# Travelling etch front in a porous oxide under HF vapour

## Model and conventions

I take a fully oxidised porous silicon layer as a model porous oxide filling $x>0$, with HF vapour arriving from $x<0$. The overall reaction is

$$\mathrm{SiO_2+4\,HF\rightarrow SiF_4+2\,H_2O},$$

so each formula unit of oxide costs four HF molecules.

My symbols are these:

- $c(x,t)$ is the number of HF molecules per volume of pore gas, and $c_0$ is its value at the etch front.
- $N$ is the number of SiO$_2$ formula units per volume of solid oxide.
- $\phi$ is the porosity of the intact layer. The local porosity during etching is $\varepsilon(x,t)$, and the local solid fraction is $s=1-\varepsilon$.
- $S$ is the wall area per total volume, pores and solid together.
- $k$ is the HF consumption velocity: a wall consumes $kc$ molecules per wall area and time.
- $D$ is the effective diffusivity of the pore network, defined by the HF flux per total cross-section, $J=-D\,\partial c/\partial x$.

A diffusivity $D_p$ referred to the open cross-section would enter as $D=\varepsilon D_p$. My premise of constant $D$ is then a premise about this product.

For the walls I picture flat parallel plates standing perpendicular to the outer surface. Etching thins a plate from both sides without changing the area of its side faces. I count these faces as vertical and leave out the end faces, so $S$ stays constant at each depth until the plate vanishes there, and then drops to zero.

The result to derive is

$$\boxed{v=\frac{c_0\sqrt{DkS}}{4N(1-\phi)},\qquad \lambda=\sqrt{\frac{D}{kS}},\qquad b\equiv\frac{c_0}{4N(1-\phi)}\ll 1}$$

Here $v$ is the speed of the front, $\lambda$ is the depth over which the HF density falls by a factor $e$, and $b$ compares the HF in the gas with the HF needed to dissolve the same volume of porous oxide.

## Route A: follow the solid at each depth

**Balances.** Gas and solid obey

$$\frac{\partial(\varepsilon c)}{\partial t}=D\frac{\partial^2c}{\partial x^2}-kSc,\qquad 4N\frac{\partial s}{\partial t}=-kSc .$$

I first drop the storage term on the left of the gas balance and check it afterwards. The gas then obeys $D\,\partial^2c/\partial x^2=kSc$.

**Before the front moves.** As long as solid remains at every depth $x>0$, the boundary values are $c=c_0$ at $x=0$ and $c\to0$ far inside. The decaying solution is

$$c=c_0e^{-x/\lambda},\qquad \lambda=\sqrt{D/(kS)} .$$

This profile does not depend on how much solid is left, because $D$ and $S$ are constant. The solid balance therefore integrates directly:

$$s(x,t)=1-\phi-\frac{kSc_0t}{4N}\,e^{-x/\lambda}.$$

The solid vanishes first at $x=0$, at the time

$$t_0=\frac{4N(1-\phi)}{kSc_0}.$$

At that moment the remaining solid is

$$s(x,t_0)=(1-\phi)\left(1-e^{-x/\lambda}\right).$$

**Speed at departure.** From $t_0$ on, the front $X(t)$ is the place where $s(X(t),t)=0$. I differentiate this condition along the front:

$$\frac{\partial s}{\partial t}+\frac{dX}{dt}\frac{\partial s}{\partial x}=0 .$$

At the front $\partial s/\partial t=-kSc_0/(4N)$, and the profile at $t_0$ gives $\partial s/\partial x=(1-\phi)/\lambda$. Hence

$$v=\frac{dX}{dt}=\frac{kS\lambda c_0}{4N(1-\phi)}=\frac{c_0\sqrt{DkS}}{4N(1-\phi)},$$

where I used $kS\lambda=\sqrt{DkS}$.

**The shape persists.** For $t\ge t_0$ I set $X=v(t-t_0)$ and $\xi=x-X$, and try

$$c=c_0e^{-\xi/\lambda},\qquad s=(1-\phi)\left(1-e^{-\xi/\lambda}\right),\qquad \xi\ge0 .$$

The gas equation and the value $c_0$ at the front are satisfied. For the solid,

$$4N\frac{\partial s}{\partial t}=-4N(1-\phi)\frac{v}{\lambda}e^{-\xi/\lambda}=-kSc_0e^{-\xi/\lambda}=-kSc,$$

because $4N(1-\phi)v/\lambda=kSc_0$. The trial form also matches the solid left at $t_0$. The front therefore starts with its steady shape and keeps it. It reaches depth $X$ at

$$t=t_0+\frac{X}{v}.$$

**The dropped term.** On the travelling solution, $\partial c/\partial t=(v/\lambda)c$ and $\partial\varepsilon/\partial t=kSc/(4N)$. Also $v/(\lambda kS)=b$. The storage term relative to the consumption term is thus

$$\frac{1}{kSc}\frac{\partial(\varepsilon c)}{\partial t}
=\varepsilon b+\frac{c}{4N}
=b\left[\phi+2(1-\phi)e^{-\xi/\lambda}\right].$$

Its largest value is $b(2-\phi)$, reached at the front. The condition $b\ll1$ makes this ratio small at every depth.

The initial filling of the pores needs a separate check. With $\varepsilon$ held at $\phi$, the departure $q$ from the stationary gas profile obeys

$$\phi\frac{\partial q}{\partial t}=D\frac{\partial^2q}{\partial x^2}-kSq,\qquad q(0,t)=0.$$

Writing $q=e^{-kSt/\phi}w$ leaves a plain diffusion equation for $w$, whose largest magnitude cannot grow by the maximum principle. The departure thus has a decay time of at most $\phi/(kS)$. Its ratio to $t_0$ is $\phi b$, so the same condition covers the filling stage.

## Route B: add a slice to a thick layer

Here I solve no differential equation and follow no solid profile. I ask how much HF a thick reactive layer takes up, and then count oxide.

**Uptake coefficient.** Diffusion and consumption are linear in $c$, so the flux into the layer is proportional to the density at its face:

$$J=Yc_0 .$$

The coefficient $Y$ has the dimension of a velocity. I now place a thin slice of thickness $h$, made of the same medium, on top of the layer. A semi-infinite layer with an added slice is the same semi-infinite layer, so $Y$ must not change.

To leading order in $h$, the slice does two things. It consumes $kSh\,c_0$ per area, and it puts a diffusion resistance $h/D$ in series with the old layer, whose resistance is $1/Y$. Therefore

$$Y=kSh+\frac{1}{1/Y+h/D}.$$

I move $kSh$ to the left and multiply by $1+hY/D$:

$$(Y-kSh)\left(1+\frac{hY}{D}\right)=Y .$$

Expanding, cancelling $Y$ and multiplying by $D/h$ gives

$$Y^2-kSh\,Y-DkS=0 .$$

HF flows into the layer, so I need the positive root:

$$Y=\frac{kSh+\sqrt{(kSh)^2+4DkS}}{2}\;\longrightarrow\;\sqrt{DkS}\qquad(h\to0).$$

**Depth of the reaction zone.** The flux that passes through the slice is $(Y-kSh)c_0$. It produces a density drop of $(Y-kSh)c_0h/D$. The density below the slice is therefore

$$c(h)=c_0\left[1-\frac{Yh}{D}+O(h^2)\right].$$

The layer below has the same $Y$, so each further slice multiplies the density by the same factor. After $x/h$ slices,

$$\frac{c(x)}{c_0}=\lim_{h\to0}\left(1-\frac{Yh}{D}\right)^{x/h}=e^{-Yx/D}.$$

The decay length is $D/Y=\sqrt{D/(kS)}=\lambda$.

**Oxide count.** I now assume that the reaction zone moves without changing shape. When it advances by $dX$, the net change per area is that a thickness $dX$ of intact porous oxide has been replaced by open space. This removes $N(1-\phi)\,dX$ formula units and consumes $4N(1-\phi)\,dX$ HF molecules. The newly opened space also holds $c_0\,dX$ gas molecules that passed through the front. The HF balance is

$$Yc_0=v\left[4N(1-\phi)+c_0\right].$$

The second term in the bracket is the fraction $b$ of the first. For $b\ll1$ I drop it, consistently with the stationary gas balance used for $Y$, and obtain

$$v=\frac{Yc_0}{4N(1-\phi)}=\frac{c_0\sqrt{DkS}}{4N(1-\phi)} .$$

## What each route assumes

Both routes share these premises:

1. $D$ and $k$ are constant, and $S$ is constant wherever solid remains, including the partly dissolved zone.
2. Consumption is first order in $c$, with four HF molecules per formula unit. The products change neither $D$ nor $k$, and HF held on the walls is left out of the balance.
3. The gas supply holds the density at the moving front at $c_0$.
4. The density is uniform across a pore, and $\lambda$ spans many pores, so one continuous $c(x,t)$ describes the gas.
5. The gas inventory is small in the sense $b\ll1$.
6. The remaining oxide is thick compared with $\lambda$.

The sixth premise can be made quantitative. If a depth $H$ of oxide remains above an inert, impermeable base, the stationary gas profile below the front is

$$c=c_0\frac{\cosh[(H-\xi)/\lambda]}{\cosh(H/\lambda)},$$

and its flux at $\xi=0$ is $c_0\sqrt{DkS}\,\tanh(H/\lambda)$. The thick-layer uptake is recovered for $H\gg\lambda$.

The routes differ in what they need beyond this list:

| | Route A | Route B |
|---|---|---|
| Start of etching | uniform solid fraction $1-\phi$ | not specified |
| Steady shape | derived, with the delay $t_0$ | assumed |
| Use of the solid balance | at each depth | summed over the whole zone |
| Origin of $\sqrt{DkS}$ | decaying solution of the gas equation | invariance under an added slice |

Route A therefore carries the burden of an initial state and returns the full history. Route B needs no initial state, but its speed belongs to a front that is already steady.

## Numbers for 10 nm pores

I set the pore width to $g=$ 10 nm, the temperature to 300 K, the HF pressure at the front to 100 Pa and the layer thickness to 100 µm. The model parameters are assumed: $\phi=$ 0.5, $N=$ 2.2 × 10²² cm$^{-3}$, $D=$ 0.005 cm$^2$/s and $k=$ 0.01 cm/s. The numbers below are therefore the model's.

For plates separated by slits of width $g$, the repeat distance is $g/\phi$, the wall thickness is $w=g(1-\phi)/\phi$, and two faces per repeat distance give $S=2\phi/g$. With the ideal-gas law, $c_0=p/(k_BT)$.

| Quantity | Value |
|---|---|
| $c_0$ | 2.41 × 10¹⁶ cm$^{-3}$ |
| $S$ | 0.100 nm$^{-1}$ |
| $w$ | 10 nm |
| $\lambda$ | 7.07 µm |
| $v$ | 38.8 nm/s |
| $t_0$ | 182 s |
| $b$ | 5.49 × 10⁻⁷ |

The small value of $b$ satisfies the inventory condition, and $\lambda$ spans 354 repeat distances.

The delay has a direct meaning. A wall face exposed to $c_0$ recedes at $u=kc_0/(4N)$, here 0.0274 nm/s. Substituting $S$ and $w$ gives $t_0=w/(2u)$, the time to consume a wall from both sides. During this delay an end face would recede by $w/2$, which is the fraction 7.07 × 10⁻⁴ of $\lambda$.

The plot below shows the thick-layer solid fraction $s$ against depth at four times, with $\phi=$ 0.5, $\lambda=$ 7.07 µm and $t_0=$ 182 s held fixed. Until $t_0$ the oxide thins while its edge stays at $x=0$. From then on the profile travels inward without changing shape, leaving open space behind it.

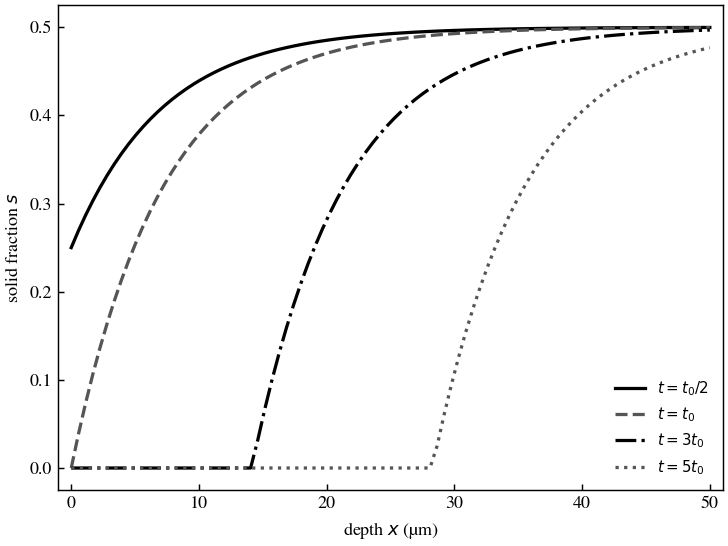

The front reaches a depth of 50 µm after $t_0+X/v=$ 1470 s. If the layer rests on an inert, impermeable base, the finite depth $H=$ 50 µm of the remaining oxide then makes the uptake smaller than its thick-layer value by the fraction $1-\tanh(H/\lambda)=$ 1.4 × 10⁻⁶.

Two combinations separate transport from reaction:

$$v\lambda=bD,\qquad \frac{v}{\lambda}=b\,kS .$$

With $b$ known, a pair $(v,\lambda)$ fixes both $D$ and $kS$. At fixed $D$, $S$ and $b$, raising $k$ fourfold doubles the front speed and halves the reaction-zone depth.